## Batch means for a fluctuating dipole: how long should a block be?

**Lecturer:** Take one Cartesian component $x_i$ of the dipole moment of a model gate-oxide cell, recorded at $N$ equally spaced times. The premises are these.

1. The series is stationary and Gaussian, with mean zero by the symmetry of the field-free model, variance $\sigma^2$ and autocovariance $\gamma(t)=\sigma^2\rho(t)$.
2. The sum $\sum_t t|\rho(t)|$ converges.
3. The run is cut into $n=N/B$ blocks of $B$ samples, with block means $y_1,\dots,y_n$.

All times are counted in samples, and $\tau_{\rm int}=\tfrac12+\sum_{t\ge1}\rho(t)$.

**Student:** If the mean is zero, what is there to estimate?

**Lecturer:** The scatter of the time average. Define $C_B=B\,\mathrm{Var}(y_k)$ and $C_\infty=\lim_{B\to\infty}C_B$. The average over the whole run has variance $C_N/N$, which approaches $C_\infty/N$. The block estimate of $C_\infty$ is
$$\hat C=\frac Bn\sum_{k=1}^n y_k^2,\qquad \langle\hat C\rangle=C_B .$$

### The bias

**Student:** The blocks contain all the data. Why should $C_B$ differ from $C_\infty$?

**Lecturer:** Count pairs. Inside a block, $B-t$ pairs have separation $t$ in each time order, so
$$C_B=\frac1B\sum_{i,j=1}^{B}\gamma(i-j)=\sigma^2\Big[1+2\sum_{t=1}^{B-1}\Big(1-\frac tB\Big)\rho(t)\Big].$$
Extend both sums to infinity and restore what was added:
$$C_B=\sigma^2\Big[2\tau_{\rm int}-\frac2B\sum_{t\ge1}t\rho(t)+\frac2B\sum_{t\ge B}(t-B)\rho(t)\Big].$$
The last sum is bounded by $\sum_{t\ge B}t|\rho(t)|$, which tends to zero by premise 2. Hence $C_\infty=2\tau_{\rm int}\sigma^2$, and the leading bias is $-(2\sigma^2/B)\sum_{t\ge1} t\rho(t)$. It comes from correlated pairs that a block boundary separates.

**Student:** Then give me a correlation function.

**Lecturer:** Fourth premise: $\rho(t)=q^{|t|}$ with $q=e^{-1/\tau}$. The geometric sums are
$$2\tau_{\rm int}=\frac{1+q}{1-q},\qquad \sum_{t\ge1}tq^t=\frac{q}{(1-q)^2},\qquad \sum_{t\ge B}(t-B)q^t=\frac{q^{B+1}}{(1-q)^2}.$$
With $Q=q^B$, division by $C_\infty$ gives
$$\frac{C_B}{C_\infty}-1=-\frac bB(1-Q),\qquad b=\frac{2q}{1-q^2}=\frac1{\sinh(1/\tau)}.$$
For $\tau\gg1$, $b\to\tau$. For $B\gg\tau$ as well, the relative bias is therefore $-\tau/B$.

### The noise

**Student:** So I make $B$ as large as possible.

**Lecturer:** That leaves few blocks. For zero-mean Gaussian variables, Isserlis' theorem gives $\mathrm{Cov}(y_k^2,y_l^2)=2\,\mathrm{Cov}(y_k,y_l)^2$, so
$$\mathrm{Var}(\hat C)=\frac{2B^2}{n^2}\sum_{k,l}\mathrm{Cov}(y_k,y_l)^2 .$$

**Student:** You are about to call the blocks independent. Your bias came from their correlation.

**Lecturer:** Then keep the correlation. For blocks $m\ge1$ apart, the double sum factorises:
$$\mathrm{Cov}(y_k,y_{k+m})=\frac{\sigma^2}{B^2}\sum_{i,j=1}^B q^{mB+j-i}
=\frac{\sigma^2}{B^2}\,Q^{m-1}\frac{q(1-Q)^2}{(1-q)^2}.$$
Multiplied by $B/C_\infty$, this is $Q^{m-1}(1-Q)^2\,b/(2B)$. There are $2(n-m)$ ordered pairs of blocks at distance $m$, so
$$\frac{\mathrm{Var}(\hat C)}{C_\infty^2}=\frac{2}{n}\Big[\Big(\frac{C_B}{C_\infty}\Big)^2+\frac{b^2(1-Q)^4}{2B^2}\sum_{m=1}^{n-1}\Big(1-\frac mn\Big)Q^{2(m-1)}\Big].$$
The correlation enters squared. As $B/\tau\to\infty$ the bracket tends to 1, and the relative noise becomes $\sqrt{2/n}=\sqrt{2B/N}$.

**Student:** And if the mean is unknown, so that I subtract the run average $\bar y$?

**Lecturer:** The estimate becomes $\frac{B}{n-1}\big(\sum_k y_k^2-n\bar y^2\big)$, with expectation $(nC_B-C_N)/(n-1)$. Inserting $C_B\simeq C_\infty(1-b/B)$ and $C_N\simeq C_\infty(1-b/N)$ gives the relative bias $-(b/B)(1+1/n)$. The subtracted term $n\bar y^2$ has standard deviation $\sqrt2\,C_N/B$, against $\sqrt{2n}\,C_\infty/B$ to leading order for $\sum_k y_k^2$. For $n\to\infty$ both leading results survive.

### The optimal block length

**Lecturer:** Return to the known mean. The relative mean-square error $e(B)$ is squared bias plus variance, to leading order
$$e(B)\simeq\frac{b^2}{B^2}+\frac{2B}{N}.$$
Treat $B$ as continuous. The derivative $-2b^2/B^3+2/N$ is negative below and positive above
$$B_*=(Nb^2)^{1/3}\simeq(N\tau^2)^{1/3}\quad(\tau\gg1).$$
Since $b^2/B_*^2=B_*/N$, the minimum is
$$e(B_*)\simeq\frac{3B_*}{N}=3\Big(\frac bN\Big)^{2/3}.$$
The variance is twice the squared bias there.

**Student:** You dropped terms first and minimised afterwards. The true minimum could sit where the dropped terms matter.

**Lecturer:** Hold $\tau$ fixed, let $N\to\infty$, and write $B=zB_*$. For $\tfrac12\le z\le2$ we have $b/B=(b/N)^{1/3}/z\to0$ and $Q\to0$, so the full expression obeys
$$\frac{e}{(b/N)^{2/3}}\to z^{-2}+2z$$
uniformly in $z$. The limit has its minimum, 3, at $z=1$. Two bounds exclude the rest:

- $C_B$ increases with $B$ because every $\rho(t)$ is positive. The squared bias therefore decreases with $B$, and for $z<\tfrac12$ it exceeds its value at $z=\tfrac12$, which tends to 4 in the same units.
- The variance is at least $(2B/N)(C_B/C_\infty)^2$, which increases with $B$. For $z>2$ it exceeds its value at $z=2$, which also tends to 4.

Both limits lie above 3, so the true minimiser approaches $B_*$.

### Comparison with windowing

**Student:** Is $N^{-2/3}$ the best rate the data allow?

**Lecturer:** No. Sum the estimated autocovariance up to a window $W<N$:
$$\hat C_W=\sum_{|t|\le W}\frac1N\sum_i x_ix_{i+t},$$
with both indices inside the run. Its expectation misses the tail beyond $W$ and a fraction $|t|/N$ of each retained term. The size of its relative bias is therefore at most
$$\frac{2q^{W+1}}{1+q}+\frac bN<q^W+\frac bN .$$
For the variance, Isserlis' theorem gives
$$\mathrm{Cov}(x_ix_{i+s},x_jx_{j+t})=\gamma(j-i)\gamma(j+t-i-s)+\gamma(j+t-i)\gamma(j-i-s).$$
All terms are positive. Fix $i$ and $s$, and let $j$ and $t$ run over all integers: each product then sums to $C_\infty^2$. With $N$ values of $i$ and $2W+1$ values of $s$,
$$\frac{\mathrm{Var}(\hat C_W)}{C_\infty^2}\le\frac{2(2W+1)}{N}.$$

**Student:** The window still has to grow with $N$.

**Lecturer:** Logarithmically. Let $W$ be the smallest integer not below $\tfrac12\tau\ln(N/\tau)$. Then $q^{2W}\le\tau/N$, and at fixed $\tau$ the mean-square error is at most of order $(\ln N)/N$. Its ratio to $N^{-2/3}$ is of order $N^{-1/3}\ln N$, which tends to zero. Under these premises block averaging converges more slowly than windowing.

### A 10 ns run

**Student:** Now put numbers in.

**Lecturer:** The model oxide cell is run for 10 ns and its dipole is stored every 0.1 ps, so $N=$ 1.00 × 10⁵. Assume a correlation time of 5 ps, which is $\tau=$ 50 samples, and an assumed dipole standard deviation $\sigma=$ 20 D.

The relative error of $\hat C$ is plotted against the block length $B$, with $N=$ 1.00 × 10⁵ and $\tau=$ 50 samples held fixed. As $B$ grows, the bias shrinks and the noise rises, so the root-mean-square error has a minimum, which lies close to $B_*$. The leading-order curve lies clearly above the full one for short blocks and approaches it for long ones.

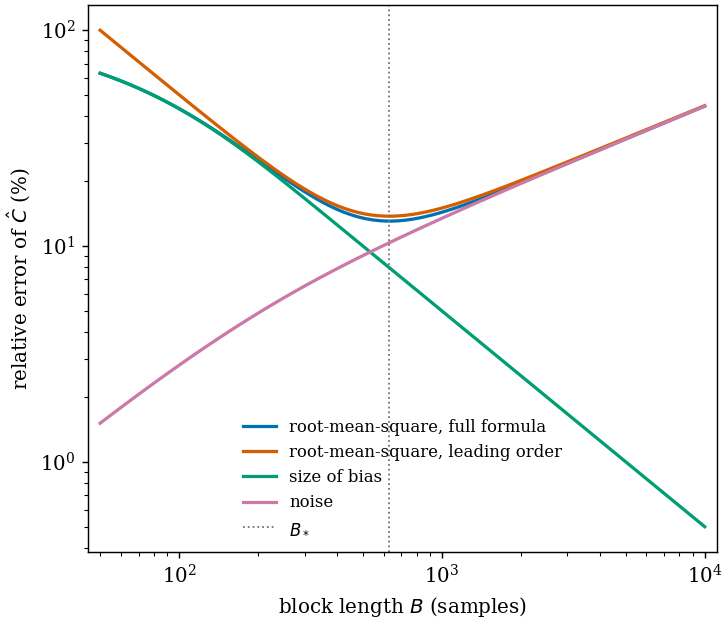

The optimum is $B_*=$ 630 samples, or 63.0 ps. I take $B=$ 625, which divides the run into 160 blocks. The formulas give:

| Quantity for $\hat C/C_\infty$ | Value |
|---|---|
| relative bias | −8.00 % |
| relative noise, full formula | 10.3 % |
| root-mean-square error, full formula | 13.0 % |
| root-mean-square error, leading order at $B_*$ | 13.7 % |
| upper bound for windowing, $W=$ 191 | 9.03 % |

**Student:** What does the bias do to the error bar of the mean dipole?

**Lecturer:** The true standard error is $\sqrt{C_N/N}=$ 0.632 D. Replacing $C_N$ by the expected block estimate $C_B$ gives $\sqrt{C_B/N}=$ 0.607 D, which is too small. These values belong to the assumed model.